Hole capture through one phonon mode: rate and barrier

1. The model

I take two electronic states and one vibration. The setting is hole capture by carbon on the nitrogen site in GaN, modelled as an acceptor whose negative state takes a hole from the valence band edge and becomes neutral. State i is the negative defect plus the hole, and state f is the neutral defect.

Conventions: a and a† lower and raise the phonon number in state i, ω is the angular frequency in both states, and g = √S is real. The Hamiltonians of the two states are

H_i = ΔE + ħω(a†a + ½)
H_f = ħω(b†b + ½), with b = a + g.

ΔE is the distance between the two lowest vibronic levels, here the height of the acceptor level above the valence band edge. S is the Huang-Rhys factor. With y = (a + a†)/√2, the potential energies are

U_i = ΔE + ½ħω y²
U_f = ½ħω (y + √(2S))².

At y = 0 the final state lies Sħω above its own minimum, so λ = Sħω is the relaxation energy.

Further premises:
- A constant matrix element V, independent of y, joins i and f and is weak enough for Fermi's golden rule.
- The mode is in thermal equilibrium before capture. I write x = ħω/kT, q = exp(−x) and n = 1/(exp(x) − 1).
- The rate is averaged over ΔE, uniformly in a window of width ħω centred on pħω, where p is a whole number.

The last premise turns the line spectrum of a single mode into a finite rate. For each initial level m the window contains one energy-conserving final level, l = m + p, and the average of its delta function is 1/ħω. Hence

W = (2π|V|²/(ħ²ω)) F_p
F_p = Σ_m (1 − q) q^m |⟨m+p; f | m; i⟩|².

W is the rate for one hole in one given band state. What remains is the number F_p.

My assumed parameters are ħω = 40 meV, S = 10, p = 25 and V = 1 meV. They give ΔE = 1 eV and λ = 0.400 eV. All rates and barriers below belong to this model.

2. Two initial levels by hand

I first keep m = 0 and m = 1.

The state |0; i⟩ obeys a|0; i⟩ = 0, hence b|0; i⟩ = g|0; i⟩. It is a coherent state of the final oscillator, with components

c_l = exp(−S/2) g^l/√(l!).

So from m = 0 the weight of releasing p phonons is the Poisson weight exp(−S) S^p/p!.

For m = 1 I use |1; i⟩ = a†|0; i⟩ = (b† − g)|0; i⟩. Its component on level l is

√l c_(l−1) − g c_l = exp(−S/2) g^(l−1) (l − S)/√(l!).

Squaring and setting l = p + 1 gives exp(−S) S^p (p + 1 − S)²/(p + 1)!. Relative to m = 0, one phonon present beforehand multiplies the capture weight by

(p + 1 − S)²/(p + 1).

In the model this factor is 9.85. The low-temperature form is therefore

F_p = (1 − q) exp(−S) (S^p/p!) [1 + q(p + 1 − S)²/(p + 1) + O(q²)].

At T = 0 a finite rate remains, and for p + 1 ≠ S the contribution of the first excited level enters with the Boltzmann factor of one quantum ħω. At 300 K these two initial levels supply a fraction 0.377 of the full F_p. The other levels have to be summed.

3. All initial levels

I collect the F_p in a generating function, G(φ) = Σ_p F_p exp(ipφ), with p running over all integers. Negative p means phonons absorbed.

Let D(γ) = exp(γa† − γ*a) and N = a†a. Because D(g)† a D(g) = a + g = b, the final levels are D(g)†|l⟩. With ρ the thermal density matrix of the mode,

G(φ) = Tr[ρ D(g)† exp(iφN) D(g) exp(−iφN)].

The middle rotation gives exp(iφN) D(g) exp(−iφN) = D(g exp(iφ)). Multiplying the two displacements leaves

D(g)† D(g exp(iφ)) = exp(iS sin φ) D(γ), with γ = g(exp(iφ) − 1).

For a harmonic mode in equilibrium the exponent of D(γ) is a Gaussian variable, so ⟨D(γ)⟩ = exp(−|γ|²(n + ½)). Here |γ|² = 2S(1 − cos φ). Therefore

G(φ) = exp[−S(2n + 1)(1 − cos φ) + iS sin φ]
     = exp[S(n + 1)(exp(iφ) − 1) + Sn(exp(−iφ) − 1)].

This is the generating function of a difference of two independent Poisson numbers: phonons emitted, with mean S(n + 1), minus phonons absorbed, with mean Sn. The net number has mean S and variance S(2n + 1). Heating widens the distribution and leaves its mean in place.

To read off F_p I put exp(iφ) = u√(n/(n + 1)). The φ-dependent exponent becomes S√(n(n + 1))(u + 1/u). With the Bessel generating function exp[(z/2)(u + 1/u)] = Σ_p I_p(z) u^p, the coefficient of exp(ipφ) is

F_p = exp(−S(2n + 1)) ((n + 1)/n)^(p/2) I_p(z), z = 2S√(n(n + 1)).

The capture rate is thus

W = (2π|V|²/(ħ²ω)) exp(−S(2n + 1)) ((n + 1)/n)^(p/2) I_p(2S√(n(n + 1))).

Two checks follow from this form. As n → 0, I_p(z) approaches (z/2)^p/p!, and the Poisson weight of section 2 returns. Since I_(−p) = I_p, the reverse process has F_(−p) = F_p (n/(n + 1))^p = F_p exp(−pħω/kT), which is detailed balance between the two states.

4. The slope at any temperature

I define the apparent activation energy as E_A = −d ln W/d(1/kT), with V, ω, S and p held fixed. Using I_p′(z) = I_(p+1)(z) + (p/z) I_p(z), I get

E_A = ħω [pn − 2Sn(n + 1) + S(2n + 1)√(n(n + 1)) I_(p+1)(z)/I_p(z)].

This energy has a direct reading in terms of levels. In the sum for F_p the temperature enters through the populations of the levels m. Differentiating that sum gives

E_A = ħω (⟨m⟩_capture − n),

where ⟨m⟩_capture is the mean initial phonon number, weighted by each level's contribution to the rate. At 300 K it is 2.10 in the model, while the thermal mean is n = 0.270. The captures come from vibrationally hotter defects than the average one, and E_A is the difference in their phonon energy. As T → 0 both means vanish, and so does E_A.

5. The classical limit and its barrier

From n = 1/(exp(x) − 1) I have 2n + 1 = coth(x/2) and z = S/sinh(x/2). Since coth(x/2) − 1/sinh(x/2) = tanh(x/4), the result can be rewritten without approximation as

F_p = exp[−S tanh(x/4) + px/2] · exp(−z) I_p(z).

Now I let ħω → 0 while ΔE = pħω, λ = Sħω and T stay fixed, running through values of ħω for which p is whole. Then x → 0, while p, S and z grow without bound. For the Bessel factor I use

exp(−z) I_p(z) = (1/π) ∫ exp[−z(1 − cos θ)] cos(pθ) dθ, θ from 0 to π.

I set θ = u/√z. On this interval 1 − cos θ ≥ 2θ²/π², so the integrand is bounded by exp(−2u²/π²), and the limit may be taken under the integral. With p²/z tending to a constant, the remaining Gaussian integral gives

√(2πz) exp(−z) I_p(z) − exp(−p²/(2z)) → 0.

The pieces of the exponent tend to:
- S tanh(x/4) → λ/(4kT)
- px/2 = ΔE/(2kT)
- p²/(2z) → ΔE²/(4λkT).

Together they form a square, −(ΔE − λ)²/(4λkT). The prefactor follows from √(2πz) → √(4πλkT)/ħω. So

W → (2π|V|²/ħ) (4πλkT)^(−1/2) exp(−E_b/kT)

E_b = (ΔE − λ)²/(4λ) = (p − S)² ħω/(4S).

The same energy appears in the two parabolas. Setting U_i = U_f gives y = (p − S)/√(2S), and this point lies ½ħω y² = E_b above the minimum of U_i. For p > S the crossing has y > 0, whereas the final minimum sits at y = −√(2S): the crossing is on the far side of the initial minimum.

In the model E_b = 225 meV. It vanishes for p = S, where the crossing passes through the initial minimum.

The prefactor varies as T^(−1/2), so the limiting rate has E_A = E_b − kT/2. To isolate the barrier I use the slope of ln(W√T) against −1/kT, which is

B = E_A + kT/2.

A different limit is T → ∞ at fixed ħω, p and S. The large-argument series exp(−z) I_p(z) = (2πz)^(−1/2) [1 − (4p² − 1)/(8z) + O(1/z²)] then gives

ln F_p = ½ ln(x/(4πS)) − x[(p − S)² − ¼]/(4S) + O(x²).

Here B tends to E_b − ħω/(16S). The difference is 0.250 meV in the model. It equals (ħω)²/(16λ), so it disappears in the classical limit, and the two limits are consistent.

6. Numbers

The factor 2π|V|²/(ħ²ω) is 2.39 × 10¹¹ per second. At T = 0 the model has F_p = 2.93 × 10⁻⁵, hence W = 6.98 × 10⁶ per second. W_cl denotes the classical expression of section 5 with the same parameters.

T = 300 K
F_p = 1.89 × 10⁻⁴; W = 4.51 × 10⁷ per second; W/W_cl = 10.3; B = 86.3 meV

T = 600 K
F_p = 0.00146; W = 3.47 × 10⁸ per second; W/W_cl = 1.44; B = 167 meV

T = 900 K
F_p = 0.00387; W = 9.22 × 10⁸ per second; W/W_cl = 1.10; B = 198 meV

At the lowest of these temperatures B is less than half of E_b, and the rate exceeds W_cl. From line to line B rises towards E_b and W/W_cl falls towards 1.

The classical limit of section 5 replaces the Bessel formula by W_cl, and both rates are plotted here against 1/kT for ħω = 40 meV, S = 10, p = 25 and V = 1 meV. Towards high temperature, on the left, the two curves approach each other. On cooling, the Bessel rate flattens towards its T = 0 value, while W_cl keeps falling along a nearly straight line.

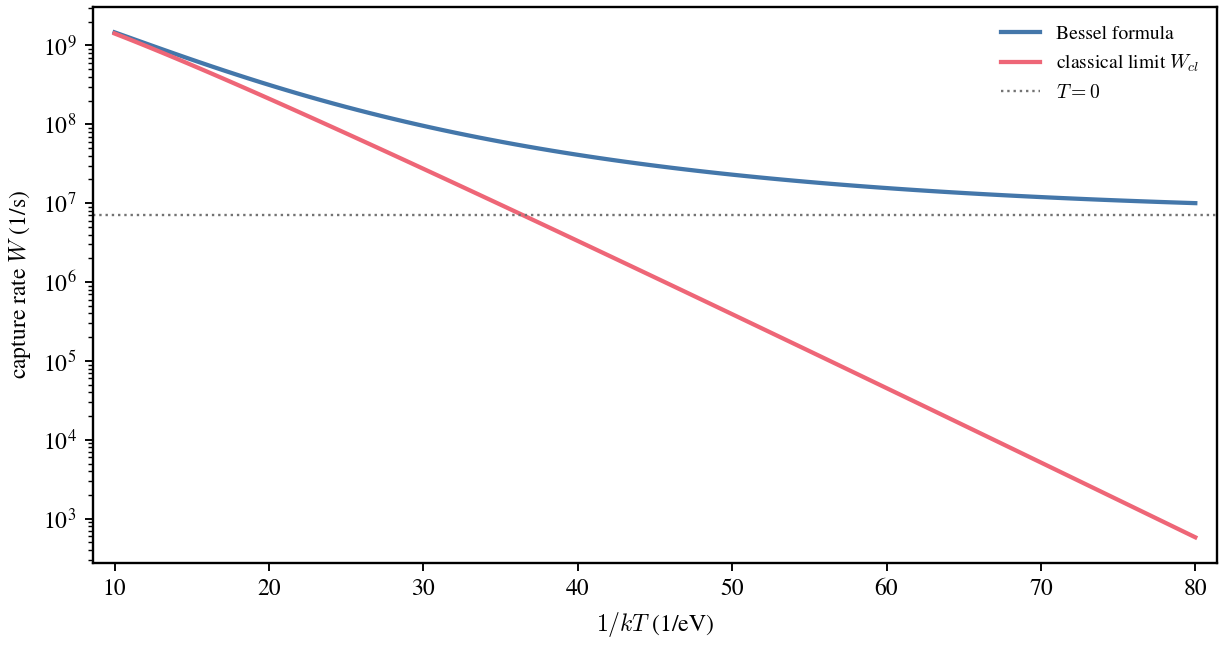

This matters for reading a trap parameter from a slope. If I set the measured B equal to (p − S)²ħω/(4S) at 300 K, with ħω and S known and p > S, I obtain

p_fit = S + √(4S B/ħω) = 19.3

instead of the p = 25 that produced the data. The level would come out at 0.772 eV instead of 1 eV above the valence band edge. Fitting W(T) with the Bessel formula removes this error within the model, because that formula generated the rate.

7. The same mode and an electron

The neutral defect can return to its negative state by taking an electron from the conduction band edge. I keep the same ω and S. The formula depends on the displacement through S = g², so reversing the displacement leaves it unchanged. The released energy is now E_g − ΔE.

With the band gap E_g = 3.44 eV of wurtzite GaN at 300 K (compiled value, Wing 2021), this is 2.44 eV, or 61 phonons of the assumed mode. The classical barrier becomes 2.60 eV. At 300 K and equal V, the ratio of electron to hole capture rates is F_electron/F_hole = 8.05 × 10⁻²⁰. In this model the defect captures the hole far faster than the electron, because the hole releases fewer phonons.

8. Comparison with the general statement

The two-level calculation gives the T = 0 rate and its first thermal correction. The full sum over one mode gives the Bessel formula at every T > 0, under the premises of section 1. The barrier (p − S)²ħω/(4S) follows when ħω → 0 at fixed ΔE, λ and T, and it belongs to W√T. At finite ħω the slope depends on temperature, and for the parameters used here it stays below that barrier at all three temperatures listed.